# Worked problem: the Brown–Gabrielse invariance theorem for a Si¹³⁺ ion

## Problem

A $^{28}\mathrm{Si}^{13+}$ ion of charge $q=13e$ and mass $M$ = 27.97 u sits in a Penning trap with a uniform, static magnetic field $B$ = 3.8 T. Treat it as a classical, nonrelativistic point charge, without damping or image charges. SI units are used, $e>0$, and all frequencies $\nu$ are in cycles per second. The free cyclotron frequency is

$$\nu_c=\frac{qB}{2\pi M}.$$

The electrostatic potential energy is quadratic. In its principal axes,

$$U=\tfrac12M(2\pi\nu_0)^2\left[z^2-\tfrac12(1+\epsilon)x^2-\tfrac12(1-\epsilon)y^2\right],$$

where $\nu_0$ sets the strength of the well and $\epsilon$, with $|\epsilon|<1$, is the ellipticity. The field is tilted against the $z$ axis and points along

$$\mathbf b=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta).$$

The assumed parameters of the model trap are $\nu_0$ = 700 kHz, $\epsilon$ = 0.01, $\theta$ = 0.01 rad and $\varphi$ = 0.5 rad. All numerical results belong to this model. Take the inputs at face value and keep enough digits to resolve small differences.

**(a)** For a trap with three real eigenfrequencies $\nu_+>\nu_z>\nu_->0$ (modified cyclotron, axial, magnetron), show that $\nu_c^2=\nu_+^2+\nu_z^2+\nu_-^2$.

**(b)** For $\nu_+\gg\nu_z\gg\nu_-$ and small $\theta$, $\epsilon$, find the errors of the two estimates of $\nu_c$

$$\nu_s=\nu_++\nu_-,\qquad \nu_w=\nu_++w,\qquad w\equiv\frac{\nu_z^2}{2\nu_+}.$$

**(c)** Evaluate the eigenfrequencies and both errors.

**(d)** Find the relative error that each estimate causes in the $g$ factor of the bound electron.

## Solution

### (a) The invariance theorem

Write $U=\tfrac12M(2\pi)^2\,\mathbf r\cdot K\mathbf r$ with

$$K=\mathrm{diag}(k_x,k_y,k_z)=\nu_0^2\,\mathrm{diag}\left(-\frac{1+\epsilon}{2},\,-\frac{1-\epsilon}{2},\,1\right).$$

The entries have the unit Hz². Their sum vanishes, as Laplace's equation requires. The Lorentz force gives

$$\ddot{\mathbf r}=2\pi\nu_c\,\dot{\mathbf r}\times\mathbf b-(2\pi)^2K\mathbf r .$$

Insert $\mathbf r=\mathrm{Re}\,(\mathbf u\,e^{-2\pi i\nu t})$ and put $\lambda=\nu^2$. A solution $\mathbf u\neq0$ needs

$$\begin{vmatrix}k_x-\lambda& i\nu\nu_cb_z&-i\nu\nu_cb_y\\ -i\nu\nu_cb_z&k_y-\lambda& i\nu\nu_cb_x\\ i\nu\nu_cb_y&-i\nu\nu_cb_x&k_z-\lambda\end{vmatrix}=0 .$$

The two products of three off-diagonal entries cancel, leaving

$$\prod_i(k_i-\lambda)-\lambda\nu_c^2\sum_i b_i^2(k_i-\lambda)=0 .$$

Use $|\mathbf b|=1$, reverse the sign and order by powers of $\lambda$:

$$\lambda^3-(\nu_c^2+\mathrm{tr}\,K)\lambda^2+\left(\nu_c^2\,\mathbf b\cdot K\mathbf b+k_xk_y+k_yk_z+k_zk_x\right)\lambda-\det K=0. \tag{1}$$

Define the pure numbers

$$f=1-\tfrac12(3+\epsilon\cos2\varphi)\sin^2\theta,\qquad d=\tfrac14(1-\epsilon^2).$$

Then $\mathbf b\cdot K\mathbf b=f\nu_0^2$, $\det K=d\nu_0^6$, and the sum of pair products is $-(1-d)\nu_0^4$. With $\mathrm{tr}\,K=0$, Eq. (1) becomes

$$\lambda^3-\nu_c^2\lambda^2+\left[f\nu_c^2\nu_0^2-(1-d)\nu_0^4\right]\lambda-d\nu_0^6=0. \tag{2}$$

Its roots are $\nu_+^2$, $\nu_z^2$ and $\nu_-^2$. By Vieta's formulas their sum is minus the coefficient of $\lambda^2$:

$$\boxed{\nu_c^2=\nu_+^2+\nu_z^2+\nu_-^2} \tag{3}$$

This is the invariance theorem. No expansion in $\theta$, $\epsilon$ or $\nu_0/\nu_c$ was made. The tilt drops out because $\mathbf b$ is a unit vector, and the electric field drops out because $K$ is traceless. Here $\nu_z$ is the eigenfrequency of the imperfect trap, to be distinguished from the parameter $\nu_0$.

The product of the roots gives a second relation:

$$2\nu_+\nu_z\nu_-=\nu_0^3\sqrt{1-\epsilon^2}. \tag{4}$$

### (b) Errors of the two estimates

**Hierarchy of the roots.** Let $\eta=\nu_0^2/\nu_c^2$ and $a=f-\eta(1-d)$, and take $f>0$. Scale the roots as

$$\nu_+^2=\nu_c^2X,\qquad \nu_z^2=\nu_0^2Y,\qquad \nu_-^2=\eta\nu_0^2S .$$

Equation (2) takes three dimensionless forms:

$$\begin{aligned}X^3-X^2+\eta aX-\eta^3d&=0,\\ \eta Y^3-Y^2+aY-\eta d&=0,\\ \eta^3S^3-\eta S^2+aS-d&=0.\end{aligned} \tag{5}$$

At $\eta=0$ these have the simple positive roots $X=1$, $Y=f$ and $S=d/f$. Simple roots move smoothly with $\eta$ and stay real. For small $\eta$ the motion is therefore bounded, and up to relative corrections $O(\eta)$

$$\nu_+\simeq\nu_c,\qquad \nu_z\simeq\nu_0\sqrt f,\qquad \nu_-\simeq\frac{\nu_0^2}{2\nu_c}\sqrt{\frac{1-\epsilon^2}{f}} .$$

Thus $\eta\ll1$ produces the hierarchy $\nu_+\gg\nu_z\gg\nu_-$.

**Errors in closed form.** Square each estimate and subtract Eq. (3):

$$\nu_s^2-\nu_c^2=2\nu_+(\nu_--w),\qquad \nu_w^2-\nu_c^2=w^2-\nu_-^2 .$$

Hence

$$\Delta_s\equiv\nu_s-\nu_c=\frac{2\nu_+(\nu_--w)}{\nu_s+\nu_c},\qquad \Delta_w\equiv\nu_w-\nu_c=\frac{w^2-\nu_-^2}{\nu_w+\nu_c}. \tag{6}$$

Both $w$ and $\nu_-$ are of order $\eta\nu_c$, so

$$\nu_c=\nu_++\frac{\nu_z^2}{2\nu_+}+O(\eta^2\nu_c).$$

**Small imperfections.** Both errors are proportional to $\nu_--w$. From Eq. (4),

$$\frac{w}{\nu_-}=\frac{\nu_z^3}{\nu_0^3\sqrt{1-\epsilon^2}}=\frac{Y^{3/2}}{\sqrt{1-\epsilon^2}}. \tag{7}$$

The second of Eqs. (5) can be rearranged to

$$1-Y=\frac{1-f}{1-\eta\,(1+Y+d/Y)} .$$

In the ideal trap, $\theta=\epsilon=0$, this gives $Y=1$. Then $w=\nu_-$ and both errors vanish.

For small tilt, $1-Y=\tfrac32\theta^2+O(\epsilon\theta^2,\theta^4,\eta\theta^2)$. Also $(1-\epsilon^2)^{-1/2}=1+\tfrac12\epsilon^2+O(\epsilon^4)$. To leading order Eq. (7) becomes

$$\frac{w}{\nu_-}\simeq1-\frac94\theta^2+\frac12\epsilon^2 .$$

Insert this in Eq. (6), with $2\nu_+/(\nu_s+\nu_c)=1+O(\eta)$:

$$\boxed{\Delta_s\simeq\nu_-\left(\frac94\theta^2-\frac12\epsilon^2\right)} \tag{8}$$

The terms dropped from the bracket are of order $\epsilon\theta^2$, $\theta^4$, $\epsilon^4$, $\eta\theta^2$ and $\eta\epsilon^2$. Tilt raises $\nu_s$ above $\nu_c$ and ellipticity lowers it. The azimuth $\varphi$ does not enter at this order.

In $\Delta_w$, factor $w^2-\nu_-^2=-(\nu_--w)(\nu_-+w)$. With $\nu_-+w\simeq2\nu_-$ and $\nu_w+\nu_c\simeq2\nu_+$,

$$\Delta_w\simeq-\frac{\nu_-}{\nu_+}\,\Delta_s. \tag{9}$$

### (c) Numbers

Since 1 C T/kg = 1 s⁻¹, the free cyclotron frequency is

$\nu_c$ = 13 × (1.6022 × 10⁻¹⁹ C) × (3.8 T) / [2π × (4.6445 × 10⁻²⁶ kg)] = 27.122 MHz.

Without rounding of the constants, $\nu_c$ = 2.71 × 10⁷ Hz. The coefficients in Eqs. (5) are $\eta$ = 6.66138 × 10⁻⁴, $f$ = 0.99984973, $d$ = 0.249975 and $a$ = 0.99935011. Solve each equation numerically near its root at $\eta=0$:

| Mode | Scaled root | Frequency (Hz) |
|---|---|---|
| modified cyclotron | $X$ = 0.999333851154 | $\nu_+$ = 2.71 × 10⁷ |
| axial | $Y$ = 0.9998495093 | $\nu_z$ = 699947.326 |
| magnetron | $S$ = 0.25017928 | $\nu_-$ = 9036.616 |

All three roots are positive, so the premise of (a) is met. The tilt puts $\nu_z$ below $\nu_0$ by 52.7 Hz. The axial correction is $w$ = 9035.028 Hz, which lies 1.59 Hz below $\nu_-$.

The three ways to obtain $\nu_c$ compare as follows, with errors from Eq. (6):

| Formula | Value (Hz) | Error (Hz) |
|---|---|---|
| $\sqrt{\nu_+^2+\nu_z^2+\nu_-^2}$ | 2.71 × 10⁷ | 0 |
| $\nu_++\nu_z^2/(2\nu_+)$ | 2.71 × 10⁷ | −5.29 × 10⁻⁴ |
| $\nu_++\nu_-$ | 2.71 × 10⁷ | 1.588 |

Check against the expansions. The bracket in Eq. (8) is 2.25 × 10⁻⁴ − 5.00 × 10⁻⁵ = 1.75 × 10⁻⁴, so

$\Delta_s$ ≈ (9037 Hz) × 1.75 × 10⁻⁴ = 1.581 Hz,

within one percent of the tabulated error. With $\nu_-/\nu_+$ = 3.33 × 10⁻⁴, Eq. (9) and the tabulated $\Delta_s$ give $\Delta_w$ ≈ −5.29 × 10⁻⁴ Hz.

### (d) Effect on the g factor

Define $g>0$ through the spin precession frequency of the bound electron, $\nu_L=geB/(4\pi m_e)$, with $m_e$ the electron mass. The field cancels in the ratio $\nu_L/\nu_c$:

$$g=2\,\frac{\nu_L}{\nu_c}\,\frac{q}{e}\,\frac{m_e}{M}.$$

Take $\nu_L$ and $m_e/M$ as known. Using $\nu_c+\Delta$ in place of $\nu_c$ changes the inferred $g$ by

$$\frac{\delta g}{g}=-\frac{\Delta}{\nu_c+\Delta}.$$

For the model trap:

- The sum $\nu_++\nu_-$ gives $\delta g/g$ = −5.85 × 10⁻⁸.
- The estimate $\nu_++\nu_z^2/(2\nu_+)$ gives $\delta g/g$ = 1.95 × 10⁻¹¹.
- Equation (3) gives $\delta g=0$ and requires no knowledge of $\theta$, $\varphi$ or $\epsilon$.

Inserting the expansions (8) and (9) into $\delta g/g$, with $\nu_-/\nu_+\simeq\eta/2$, gives the errors plotted against the tilt for $\eta$ = 6.66 × 10⁻⁴, both for $\epsilon$ = 0.01 and for $\epsilon=0$; the points are the full results for the model trap. At large tilt both errors grow as $\theta^2$, at small tilt they level off at a value set by the ellipticity, and they change sign where the two terms cancel, at $\theta\simeq\sqrt2\,\epsilon/3$ = 0.0047 rad. Throughout, the error from $\nu_w$ is smaller in magnitude than that from $\nu_s$ by the factor $\nu_+/\nu_-$ ≈ 3000.

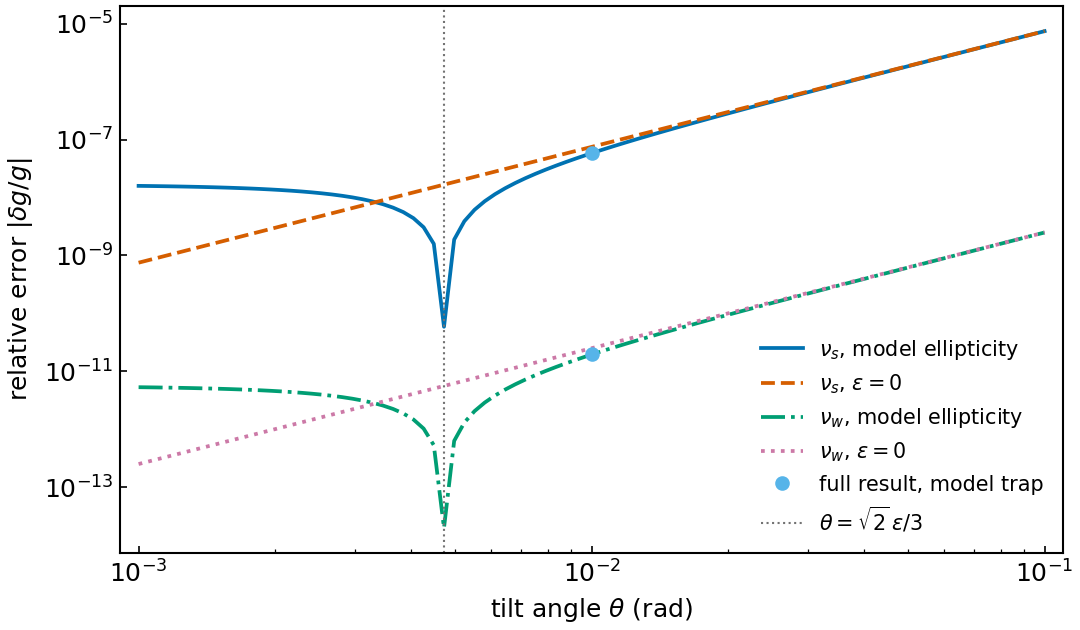

